# Linear diffusion law for surface charging from the gate edge

## Statement

An AlGaN barrier separates a leaky surface from the two-dimensional electron gas (2DEG) of a gallium nitride transistor. The gate edge lies at $x=0$, and the bare surface extends towards the drain, $x>0$. Let $R_s$ be the sheet resistance of the surface and $C$ its capacitance per area to the 2DEG. At $t=0$ the potential of the gate relative to the 2DEG is changed by $V_0$ and then held. Under the premises listed below, the change $V(x,t)$ of the surface potential relative to the 2DEG is

$$
V(x,t)=V_0\,\operatorname{erfc}\!\left(\frac{x}{2\sqrt{Dt}}\right),\qquad D=\frac{1}{R_sC}. \tag{1}
$$

Define the virtual gate as the strip in which $V/V_0\ge\theta$, with a fixed level $0<\theta<1$. Its length is

$$
\ell_\theta(t)=2z_\theta\sqrt{\frac{t}{R_sC}},\qquad \operatorname{erfc}(z_\theta)=\theta. \tag{2}
$$

Three consequences follow.

**Edge current and stored charge.** Per unit gate width, the current $K_0$ entering the surface at the gate edge and the charge $Q$ stored on the surface are

$$
K_0(t)=V_0\sqrt{\frac{C}{\pi R_s t}},\qquad Q(t)=2CV_0\sqrt{\frac{Dt}{\pi}}. \tag{3}
$$

**Dynamic on-resistance.** Let $V_0<0$, let $n_0$ be the 2DEG density at rest, and let $L$ be the distance from gate edge to drain contact. With the depletion ratio $\beta=C|V_0|/(qn_0)<1$, the resistance $R_a$ of the access region, read at the end of the stress, has risen by the fraction

$$
\frac{\Delta R_a}{R_a}=\frac{2\sqrt{Dt}}{L}\,J(\beta),\qquad
J(\beta)=\int_0^\infty\frac{\beta\operatorname{erfc}\eta}{1-\beta\operatorname{erfc}\eta}\,d\eta , \tag{4}
$$

in the limit $L\gg\sqrt{Dt}$.

**Recovery.** If the gate returns to its rest potential after a stress of duration $t_s$, the fraction of the stored charge that remains after a further time $\tau$ is

$$
g(\tau)=\sqrt{1+\frac{\tau}{t_s}}-\sqrt{\frac{\tau}{t_s}}. \tag{5}
$$

## Premises and conventions

The elementary charge is $q>0$. Currents are positive towards $+x$. The potential $V$ and the surface charge are counted as changes from the rest state.

1. **Ohmic surface.** The surface current per unit width is proportional to the lateral field, with a constant $R_s$.
2. **Local capacitor.** The changes of charge on the surface and in the 2DEG below it are equal and opposite, and the surface charge per area is $CV$ with constant $C$. This takes the field change in the barrier as vertical, so the barrier thickness $d$ is small compared with the length over which $V$ varies.
3. **Equipotential 2DEG.** The 2DEG in the access region has one potential, which stays constant after the step.
4. **Partial depletion.** The ratio $\beta$ is below one, so that the lower plate of the capacitor exists at every $x$.
5. **One source.** Charge reaches the surface through the gate edge, where surface and gate share the same potential change. No charge passes through the barrier or into the air.
6. **Long access region.** The surface is treated as extending to $x\to\infty$, where $V\to0$. A finite spacing is treated in step 4 of the proof.
7. **Rest state.** At $t=0$ the surface carries no extra charge, so $V(x,0)=0$ for $x>0$.

For the resistance, the 2DEG mobility is also taken as constant, and the channel is read by a small current before the surface charge has moved.

## Proof

### Step 1: the diffusion equation

By premise 3 the gradient of the surface potential equals the gradient of $V$. Ohm's law for the sheet therefore reads

$$
K(x,t)=-\frac{1}{R_s}\frac{\partial V}{\partial x}.
$$

Consider a strip of the surface between $x=a$ and $x=b$. By premise 5 its charge changes through the currents at its two ends:

$$
\frac{d}{dt}\int_a^b CV\,dx=K(a,t)-K(b,t)=-\int_a^b\frac{\partial K}{\partial x}\,dx .
$$

This holds for every choice of $a$ and $b$, so the integrands agree:

$$
C\frac{\partial V}{\partial t}=\frac{1}{R_s}\frac{\partial^2V}{\partial x^2}
\quad\Longrightarrow\quad
\frac{\partial V}{\partial t}=D\frac{\partial^2V}{\partial x^2},\qquad D=\frac1{R_sC}. \tag{6}
$$

The product of ohm and farad is the second. Since $C$ is taken per area, $D$ has the unit of area per time, as a diffusion coefficient must. The conditions that go with (6) are $V(0,t)=V_0$ for $t>0$, $V(x,0)=0$ for $x>0$, and $V\to0$ for $x\to\infty$.

### Step 2: the profile

Try a solution that depends on one combined variable:

$$
V=V_0f(\eta),\qquad \eta=\frac{x}{2\sqrt{Dt}} .
$$

The chain rule, with $\partial\eta/\partial t=-\eta/(2t)$ and $\partial\eta/\partial x=1/(2\sqrt{Dt})$, gives

$$
\frac{\partial V}{\partial t}=-\frac{V_0\,\eta}{2t}f'(\eta),\qquad
D\frac{\partial^2V}{\partial x^2}=\frac{V_0}{4t}f''(\eta).
$$

Equation (6) becomes the ordinary differential equation

$$
f''+2\eta f'=0 .
$$

This is a first-order equation for $f'$, with the solution $f'=A\,e^{-\eta^2}$. The edge condition is $f(0)=1$. The initial condition and the condition at large $x$ both correspond to $\eta\to\infty$ and both require $f(\infty)=0$. Hence

$$
-1=\int_0^\infty f'\,d\eta=A\frac{\sqrt\pi}{2}
\quad\Longrightarrow\quad A=-\frac{2}{\sqrt\pi},
$$

$$
f(\eta)=1-\frac{2}{\sqrt\pi}\int_0^\eta e^{-s^2}ds=\operatorname{erfc}\eta .
$$

This is (1).

### Step 3: no other solution

Consider solutions that are smooth for $t>0$ up to the edge, that decay fast enough in $x$ for the integrals below to converge and to be differentiated under the integral sign, and for which $\int_0^\infty V^2dx\to0$ as $t\to0$. Solution (1) belongs to this class, because

$$
\int_0^\infty V^2dx=2V_0^2\sqrt{Dt}\int_0^\infty\operatorname{erfc}^2\eta\,d\eta ,
$$

which vanishes with $\sqrt t$.

Let $w$ be the difference of two such solutions. It obeys (6) and vanishes at $x=0$. Integration by parts gives

$$
\frac{d}{dt}\int_0^\infty w^2dx=2D\int_0^\infty w\frac{\partial^2w}{\partial x^2}dx
=-2D\int_0^\infty\left(\frac{\partial w}{\partial x}\right)^2dx\le0 ,
$$

since the boundary terms vanish. The integral of $w^2$ starts from zero, cannot grow and cannot be negative. Therefore $w=0$, and (1) is the solution in this class.

### Step 4: a drain contact at finite distance

Let the drain contact hold the surface at $V=0$ at $x=L$. Let $w$ now be the solution of (6) on $0<x<L$ that vanishes at $t=0$ and at $x=0$ and equals $V_0\operatorname{erfc}[L/(2\sqrt{Dt})]$ at $x=L$. Subtracting $w$ from (1) gives a function that meets all conditions of the finite strip. The argument of step 3, applied to the interval from 0 to $L$, shows that it is the solution there.

The boundary value of $w$ grows in magnitude with time. By the maximum principle for the diffusion equation,

$$
|w(x,t)|\le|V_0|\operatorname{erfc}\!\left(\frac{L}{2\sqrt{Dt}}\right). \tag{7}
$$

This bounds the error made by using (1) for a finite access region.

### Step 5: length of the virtual gate

The function $\operatorname{erfc}\eta$ falls strictly from 1 at $\eta=0$ to 0 at $\eta\to\infty$. For each $\theta$ between 0 and 1 there is thus one $z_\theta$ with $\operatorname{erfc}(z_\theta)=\theta$, and $V/V_0\ge\theta$ holds exactly for $\eta\le z_\theta$. Solving $x/(2\sqrt{Dt})=z_\theta$ for $x$ gives (2). For the half level, $\theta=1/2$, the root is $z_{1/2}=$ 0.4769. The prefactor $2z_\theta$ depends on the chosen level, while the growth with $\sqrt{t/(R_sC)}$ does not.

### Step 6: edge current and charge

Differentiating (1) at the edge gives

$$
\left.\frac{\partial V}{\partial x}\right|_{x=0}=-\frac{V_0}{\sqrt{\pi Dt}},\qquad
K_0=\frac{V_0}{R_s\sqrt{\pi Dt}}=V_0\sqrt{\frac{C}{\pi R_st}} .
$$

For the charge, integration by parts yields

$$
\int_0^\infty\operatorname{erfc}\eta\,d\eta
=\Big[\eta\operatorname{erfc}\eta\Big]_0^\infty+\frac{2}{\sqrt\pi}\int_0^\infty\eta\,e^{-\eta^2}d\eta=\frac1{\sqrt\pi}.
$$

With $dx=2\sqrt{Dt}\,d\eta$ this gives $Q=\int_0^\infty CV\,dx=2CV_0\sqrt{Dt/\pi}$. Its time derivative is $CV_0\sqrt{D/(\pi t)}=K_0$, so all the charge that enters at the edge is found on the surface.

The edge slope also turns premise 2 into a condition on time. Over a distance $d$ at the edge, the linearised potential changes by the fraction $d/\sqrt{\pi Dt}$ of $V_0$. This fraction has to be small.

### Step 7: dynamic on-resistance

By premise 2 the charge per area in the 2DEG changes by $-CV$. The 2DEG carries the charge $-qn$ per area, so $-q(n-n_0)=-CV$. For $V_0<0$,

$$
n(x,t)=n_0+\frac{CV}{q}=n_0\left(1-\beta\operatorname{erfc}\eta\right).
$$

The density is lowest at the gate edge, where it equals $n_0(1-\beta)$, and it is positive because $\beta<1$.

For a constant mobility $\mu$ and gate width $W$, the access region is a series connection of strips with resistance $dx/(q\mu nW)$. Its value at rest is $R_a=L/(q\mu n_0W)$. The rise is

$$
\Delta R_a=\frac{1}{q\mu n_0W}\int_0^L\left(\frac{1}{1-\beta\operatorname{erfc}\eta}-1\right)dx .
$$

The bracket equals $\beta\operatorname{erfc}\eta/(1-\beta\operatorname{erfc}\eta)$. It is at most $\beta\operatorname{erfc}\eta/(1-\beta)$, so its integral over $\eta$ converges, and the part beyond $x=L$ tends to zero as $L/\sqrt{Dt}\to\infty$. Substituting $dx=2\sqrt{Dt}\,d\eta$ and dividing by $R_a$ gives (4). The mobility and the width cancel.

Since the denominator in $J$ is smaller than one, $J(\beta)>\beta/\sqrt\pi$. The resistance thus rises by more than an estimate linear in the lost electrons would give.

### Step 8: recovery

Returning the gate to rest at $t=t_s$ amounts to adding a second step $-V_0$ at that time. Equation (6) is linear, so for $t>t_s$

$$
V(x,t)=V_0\left[\operatorname{erfc}\frac{x}{2\sqrt{Dt}}-\operatorname{erfc}\frac{x}{2\sqrt{D(t-t_s)}}\right].
$$

This vanishes at $x=0$ and joins the stressed profile continuously at $t=t_s$ for every $x>0$. Integrating each term as in step 6, with $t=t_s+\tau$, gives

$$
Q(t_s+\tau)=2CV_0\sqrt{\frac D\pi}\left(\sqrt{t_s+\tau}-\sqrt\tau\right).
$$

Division by $Q(t_s)$ yields (5). Written as $g=1/\big(\sqrt{1+\tau/t_s}+\sqrt{\tau/t_s}\big)$, the fraction tends to $\tfrac12\sqrt{t_s/\tau}$ for $\tau\gg t_s$. At given $t_s$ and $\tau$, $g$ depends on neither $R_s$ nor $C$.

## Numerical illustration

Consider a model of an unpassivated AlGaN surface with $R_s=$ 10¹⁵ Ω per square. The barrier is 20 nm thick and has an assumed relative permittivity of 9. The 2DEG has an assumed rest density of 10¹³ cm⁻². The gate-to-drain spacing is $L=$ 20000 nm, and the gate step is $V_0=$ −2 V.

The parallel-plate formula $C=\varepsilon_r\varepsilon_0/d$ gives $C=$ 3.98 × 10⁻⁷ F cm⁻², and hence

- $D=1/(R_sC)=$ 2.51 × 10⁻⁹ cm² s⁻¹,
- $\beta=C|V_0|/(qn_0)=$ 0.497, which satisfies premise 4,
- $J(\beta)=$ 0.411, compared with $\beta/\sqrt\pi=$ 0.281.

The half-level virtual gate, the edge current and the rise of the access resistance then follow from (2), (3) and (4):

| Stress time (s) | $\sqrt{Dt}$ (nm) | $\ell_{1/2}$ (nm) | $\lvert K_0\rvert$ (A/m) | $\Delta R_a/R_a$ (%) |
|---|---|---|---|---|
| 1 | 501 | 478 | 2.25 × 10⁻⁹ | 2.06 |
| 4 | 1000 | 956 | 1.13 × 10⁻⁹ | 4.12 |
| 16 | 2000 | 1910 | 5.63 × 10⁻¹⁰ | 8.24 |

Each fourfold increase of the stress time doubles the virtual gate and the resistance rise, and halves the edge current.

Step 2 gives the profile (1), plotted here as $V/V_0$ for the three stress times, with $R_s=$ 10¹⁵ Ω per square and $C=$ 3.98 × 10⁻⁷ F cm⁻² held fixed. Each curve crosses the half level at its $\ell_{1/2}$, which moves outwards from 478 nm to 1910 nm. The three curves have the same shape, stretched along $x$ by a factor of two for each fourfold increase of the time.

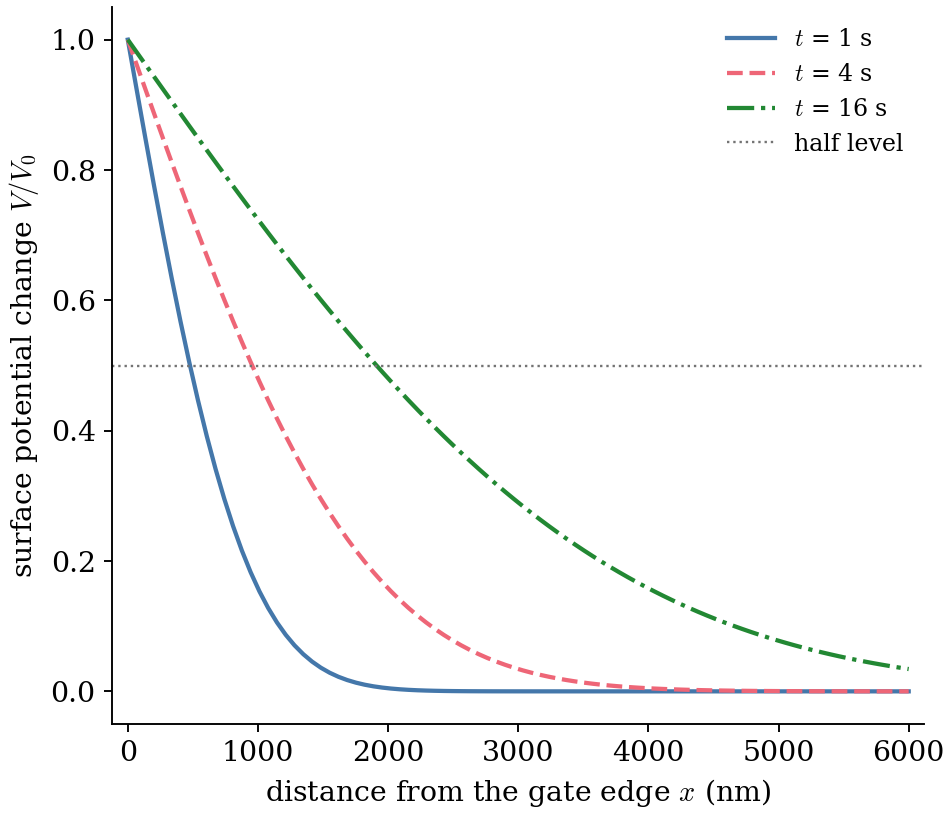

Two premises can be checked with these values. At the shortest time the edge fraction $d/\sqrt{\pi Dt}$ is 0.023, and it falls as time goes on. At the longest time the bound (7) for the finite spacing is 1.7 × 10⁻¹² of $|V_0|$.

If the gate returns to rest after the longest stress, the fraction of the surface charge left after a further 48 s is $g=$ 0.268.